**Question.** I want to understand the mirage in air above a hot surface, in my case a hot wafer with a laser beam skimming over it. How do I get from Fermat's principle to an equation for the ray? Where does the conserved quantity $n\cos\theta$ come from, and why does the sinusoidal ray in a parabolic index profile have a period containing $\cos\theta_0$? Can that sinusoid tell me how far the beam travels before it comes up again, and where the apparent mirror lies? And is the bent ray really the quickest path?

**Answer.** All of this follows from one variational problem. I split it into six problems, each of which uses the results before it.

Conventions: geometrical optics holds, the medium is isotropic and lossless, and the light has one fixed frequency. The index $n(\mathbf r)>0$ is continuously differentiable, $s$ is arc length, and $\theta$ is the angle between the ray and the $z$ axis. "Quickest" means the smallest optical path $S=\int n\,ds$, which is $c$ times the travel time of the phase.

## Problem 1: from Fermat's principle to the ray equation

*Among smooth curves joining two fixed points, find those for which $S=\int n\,ds$ is stationary.*

**Solution.** Describe the curve by $\mathbf r(u)$ with $u_1\le u\le u_2$ and $\mathbf r'=d\mathbf r/du\neq0$. Then

$$S=\int_{u_1}^{u_2} n(\mathbf r)\,|\mathbf r'|\,du .$$

Replace $\mathbf r$ by $\mathbf r+\varepsilon\boldsymbol\eta$, where $\boldsymbol\eta$ vanishes at both ends. The term of first order in $\varepsilon$ is

$$\delta S=\varepsilon\int_{u_1}^{u_2}\left[|\mathbf r'|\,\nabla n\cdot\boldsymbol\eta+n\,\frac{\mathbf r'\cdot\boldsymbol\eta'}{|\mathbf r'|}\right]du .$$

Integrate the second term by parts. The boundary term is zero because the ends are fixed, so

$$\delta S=\varepsilon\int_{u_1}^{u_2}\left[|\mathbf r'|\,\nabla n-\frac{d}{du}\!\left(\frac{n\,\mathbf r'}{|\mathbf r'|}\right)\right]\cdot\boldsymbol\eta\,du .$$

This must vanish for every admissible $\boldsymbol\eta$, so the bracket is zero. With $ds=|\mathbf r'|\,du$ it becomes the **ray equation**

$$\boxed{\frac{d}{ds}\left(n\frac{d\mathbf r}{ds}\right)=\nabla n}$$

One of its three components carries no information. Let $\mathbf t=d\mathbf r/ds$ be the unit tangent. Since $\mathbf t\cdot d\mathbf t/ds=0$, the product of the left side with $\mathbf t$ is $dn/ds$, and the product of the right side is $\mathbf t\cdot\nabla n$, which is the same thing. This reflects the freedom to relabel $u$ without changing the curve. What remains is the part normal to the ray,

$$n\,\frac{d\mathbf t}{ds}=\nabla n-\mathbf t\,(\mathbf t\cdot\nabla n),$$

so a ray bends towards the larger index.

## Problem 2: the conserved quantity

*Let $n$ be independent of $z$. Find a constant of the ray, and use it to replace $s$ by $z$ as the independent variable.*

**Solution.** The $z$ component of the ray equation is

$$\frac{d}{ds}\left(n\frac{dz}{ds}\right)=\frac{\partial n}{\partial z}=0 .$$

Because $dz/ds=\cos\theta$,

$$\boxed{\beta\equiv n\cos\theta=\text{constant along the ray}}$$

Take a ray with $\beta>0$. Then $z$ increases all along it, and $dz/ds=\beta/n$ gives

$$\frac{d}{ds}=\frac{\beta}{n}\frac{d}{dz},\qquad n\frac{d\mathbf r_\perp}{ds}=\beta\frac{d\mathbf r_\perp}{dz},$$

where $\mathbf r_\perp$ is the position across the $z$ axis. The transverse part of the ray equation becomes $(\beta^2/n)\,d^2\mathbf r_\perp/dz^2=\nabla_\perp n$, or

$$\frac{d^2\mathbf r_\perp}{dz^2}=\frac{1}{2\beta^2}\,\nabla_\perp n^2 .\tag{1}$$

This has the form of Newton's equation, with $z$ as the time and $-n^2/(2\beta^2)$ as the potential per unit mass.

For a ray in the $xz$ plane, $dx/dz=\tan\theta$ and $\cos\theta=\beta/n$ give

$$\left(\frac{dx}{dz}\right)^2=\frac{n^2}{\beta^2}-1 .\tag{2}$$

The ray can therefore reach only places where $n\ge\beta$.

## Problem 3: the sinusoid and its pitch

*For $r=|\mathbf r_\perp|\le a$ let*

$$n^2=n_0^2\left(1-2\Delta\,\frac{r^2}{a^2}\right),\qquad 0<2\Delta<1 .$$

*A ray crosses the axis at $z=0$ at the angle $\theta_0$, with $0<\theta_0<\pi/2$. Find its path and its period.*

**Solution.** Put the $x$ axis in the plane that contains the $z$ axis and the initial direction. Equation (1) gives

$$\frac{d^2x}{dz^2}=-\Omega^2x,\qquad \frac{d^2y}{dz^2}=-\Omega^2y,\qquad \Omega^2=\frac{2\Delta\,n_0^2}{a^2\beta^2}.$$

Since $y$ and $dy/dz$ both start at zero, $y$ stays zero. The ray remains in a plane through the axis, which makes it a meridional ray, and $x$ is its signed distance from the axis.

On the axis the index is $n_0$, so $\beta=n_0\cos\theta_0$ and

$$\Omega=\frac{\sqrt{2\Delta}}{a\cos\theta_0}.$$

The initial conditions $x=0$ and $dx/dz=\tan\theta_0$ fix the amplitude as $\tan\theta_0/\Omega$. Hence

$$\boxed{x(z)=\frac{a\sin\theta_0}{\sqrt{2\Delta}}\,\sin\!\left(\frac{\sqrt{2\Delta}\,z}{a\cos\theta_0}\right),\qquad P=\frac{2\pi a\cos\theta_0}{\sqrt{2\Delta}}}$$

The ray stays inside $|x|\le a$ if $\sin\theta_0\le\sqrt{2\Delta}$.

The factor $\cos\theta_0$ enters through $\beta$. A steeper ray has a smaller $\beta$, and by equation (1) the same index gradient then gives it a larger $d^2x/dz^2$. So it returns to the axis after a shorter distance in $z$.

## Problem 4: is the bent ray the quickest path?

*The sinusoid leaves the axis at $z=0$ and meets it again at $z=L=P/2$. Compare its optical path with that of the straight line along the axis.*

**Solution.** Both curves are rays, because $\nabla n=0$ on the axis. The straight one has

$$S_{\rm axis}=n_0L=\frac{\pi n_0a\cos\theta_0}{\sqrt{2\Delta}} .$$

For the sinusoid, $ds=n\,dz/\beta$ and $n^2=n_0^2(1-\sin^2\theta_0\sin^2\Omega z)$, so

$$S_{\rm ray}=\frac1\beta\int_0^L n^2\,dz=\frac{n_0L}{\cos\theta_0}\left(1-\tfrac12\sin^2\theta_0\right)=\frac{\pi n_0a}{\sqrt{2\Delta}}\left(1-\tfrac12\sin^2\theta_0\right).$$

The difference is a perfect square:

$$\boxed{S_{\rm ray}-S_{\rm axis}=\frac{\pi n_0a}{2\sqrt{2\Delta}}\,(1-\cos\theta_0)^2>0}$$

The bent ray is therefore not the quickest path between these two points.

It is not even a local minimum. To see this, vary the launch angle and follow the separation of neighbouring rays, with $\varphi=\Omega z$:

$$J(z)=\frac{\partial x}{\partial\theta_0}=\frac{a}{\sqrt{2\Delta}}\left[\cos\theta_0\sin\varphi+\varphi\,\sin\theta_0\tan\theta_0\cos\varphi\right].$$

Just after the start $J$ is positive. At $\varphi=\pi$ it equals $-\pi a\sin\theta_0\tan\theta_0/\sqrt{2\Delta}$, which is negative. So $J$ vanishes somewhere between the two ends, and that point is conjugate to the start.

In terms of $x(z)$ the integrand of $S$ is $f=n\sqrt{1+x'^2}$, where $x'=dx/dz$. It has $\partial^2f/\partial x'^2=n/(1+x'^2)^{3/2}>0$. Under this condition, Jacobi's theorem says that an extremal with a conjugate point strictly between its ends is not a local minimum. Fermat's principle selects the ray by stationarity, as Problem 1 required.

## Problem 5: which rays does a hot surface turn back?

*Gas at uniform pressure lies over a flat surface at temperature $T_s$. A thermal layer of thickness $a$ separates the surface from gas at the lower temperature $T_0$. Let $x$ be the depth below the top of the layer, so the surface is at $x=a$. The temperature rises with depth. A ray enters from above at the grazing angle $\theta_0$. When does it turn back before it hits the surface?*

**Solution.** First translate temperature into index. By the Gladstone–Dale law, $n-1$ is proportional to the density for a gas of fixed composition. For an ideal gas at uniform pressure, the density is proportional to $1/T$. Therefore

$$n-1=(n_0-1)\frac{T_0}{T},\tag{3}$$

where $n_0$ is the index at $T_0$. The index falls with depth, from $n_0$ at the top to $n_s=1+(n_0-1)T_0/T_s$ at the surface.

The layer is uniform along $z$, so $\beta=n_0\cos\theta_0$ is conserved. By equation (2) the slope can vanish only at a depth $x_t$ where

$$n(x_t)=n_0\cos\theta_0 .$$

Suppose $dn/dx<0$ for $0<x\le a$. There are two cases.

- If $n_s<n_0\cos\theta_0$, such a depth exists above the surface. The gradient there is not zero, so $n^2-\beta^2$ vanishes linearly in $x_t-x$. The distance $\int dx/\sqrt{n^2/\beta^2-1}$ needed to reach $x_t$ is then finite. By equation (1), $d^2x/dz^2<0$ at $x_t$, so the ray goes back up.
- If $n_s>n_0\cos\theta_0$, the slope stays positive down to $x=a$, and the ray hits the surface.

Define the contrast by $2\Delta=1-n_s^2/n_0^2$. The condition for turning back is then

$$\boxed{\sin\theta_0<\sin\theta_c=\sqrt{2\Delta}}$$

The limiting angle depends on the two end indices and not on the shape or thickness of the layer. The temperature at the turning point does not depend on the shape or thickness of the layer either. Equation (3) gives

$$T_t=T_0\,\frac{n_0-1}{n_0\cos\theta_0-1}.\tag{4}$$

## Problem 6: the mirage above a hot wafer

*A wafer of diameter 300 mm at 600 K lies in air at 300 K. Model the air as an ideal gas with an assumed refractivity $n_0-1$ of 3 × 10⁻⁴ at the lower temperature. The thermal layer has an assumed thickness $a$ of 1 mm, the same all over the wafer, and the assumed index profile*

$$n^2=n_0^2\left(1-2\Delta\frac{x^2}{a^2}\right)\quad(0\le x\le a),\qquad n=n_0\quad(x<0).$$

*Find the limiting angle, the distance travelled inside the layer, the turning depth and the position of the apparent mirror.*

**Solution.** The profile has the value $n_0$ and zero slope at $x=0$, so it joins the uniform air smoothly. At $x=a$ it gives $n_s$. Equation (3) turns it into a temperature that rises steadily from $T_0$ to $T_s$.

**Limiting angle.** The two temperatures give $2\Delta$ = 3.00 × 10⁻⁴. Rays that enter at less than $\theta_c$ = 17.3 mrad are turned back.

**Distance in the layer.** Inside the layer the ray obeys the same equation as in Problem 3. It enters at $x=0$ and leaves at the next zero of the sinusoid. The mirage ray is thus half a period of the graded-index ray:

$$L=\frac P2=\frac{\pi a\cos\theta_0}{\sqrt{2\Delta}} .$$

For an entry angle of 10 mrad this is 181 mm, which fits within the wafer's diameter. By the symmetry of the half period, the ray leaves at the angle $\theta_0$ upwards, so its direction has turned by $2\theta_0$.

**Turning depth.** This is the amplitude of the sinusoid, $x_t=a\sin\theta_0/\sqrt{2\Delta}$.

**Apparent mirror.** Extend the straight incoming and outgoing parts of the ray into the layer. They follow $x=z\tan\theta_0$ and $x=(L-z)\tan\theta_0$, and they meet at $z=L/2$, at the depth

$$\boxed{x_m=\frac L2\tan\theta_0=\frac{\pi a\sin\theta_0}{2\sqrt{2\Delta}}=\frac{\pi}{2}\,x_t}$$

Seen from outside the layer, the ray behaves as if a flat mirror at this depth had reflected it. The mirror lies deeper than the ray ever goes. Three rays in the model give:

| Entry angle (mrad) | Turning depth $x_t$ (mm) | Temperature $T_t$ there (K) | Mirror depth $x_m$ (mm) |
|---|---|---|---|
| 5 | 0.289 | 313 | 0.454 |
| 10 | 0.577 | 360 | 0.907 |
| 15 | 0.866 | 480 | 1.36 |

For the steepest of these rays the apparent mirror lies below the wafer surface, although the ray itself turns in the air. This happens when $x_m>a$, that is, when $\sin\theta_0>(2/\pi)\sqrt{2\Delta}$. Here the threshold is 11.0 mrad.

**Refocusing.** The entry angle affects $L$ through $\cos\theta_0$ alone. Rays that enter at one point, in one vertical plane, at any angles between zero and $\theta_c$ leave the layer within a stretch of length

$$\frac{\pi a}{\sqrt{2\Delta}}\,(1-\cos\theta_c),$$

which is 0.0272 mm here. The layer brings the fan of rays together again after half a pitch.

This refocusing is plotted for the three rays of the table, which enter at one point a layer of thickness 1 mm between air at 300 K and the wafer at 600 K. They turn at different depths but leave the layer at almost the same place. The points mark the apparent mirrors, where the straight extensions of each ray meet: each lies below its ray's turning point, and the one for 15 mrad lies below the wafer surface.

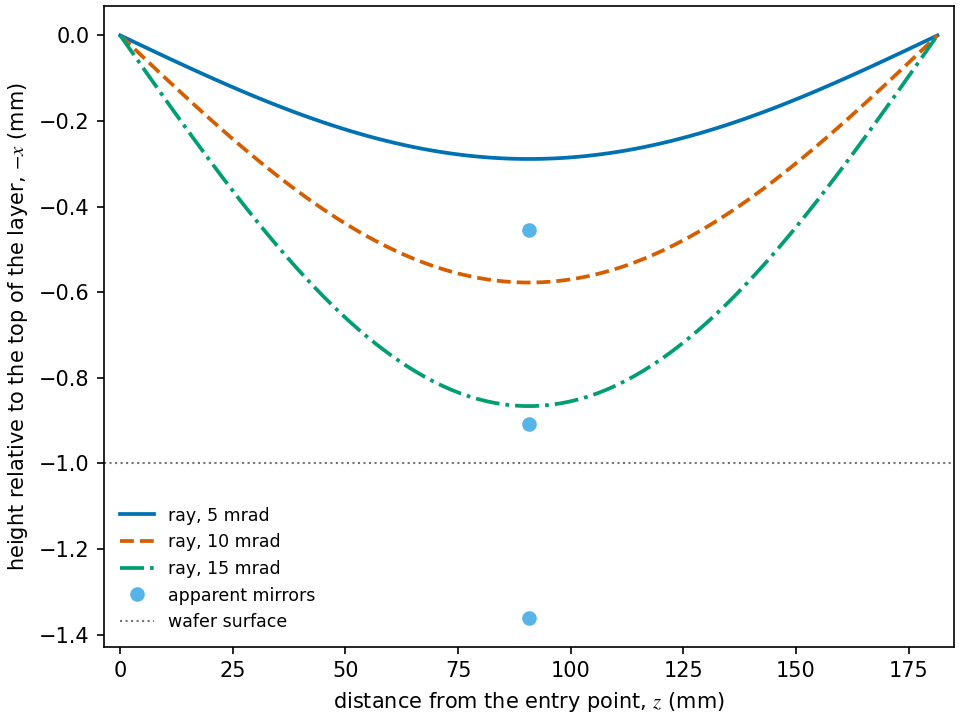

**Quickest path.** The straight line along the top of the layer joins the same entry and exit points through air of index $n_0$. By Problem 4 its optical path is shorter than that of the mirage ray. The light that dips towards the hot wafer follows a stationary path, and the direct path between those two points is quicker.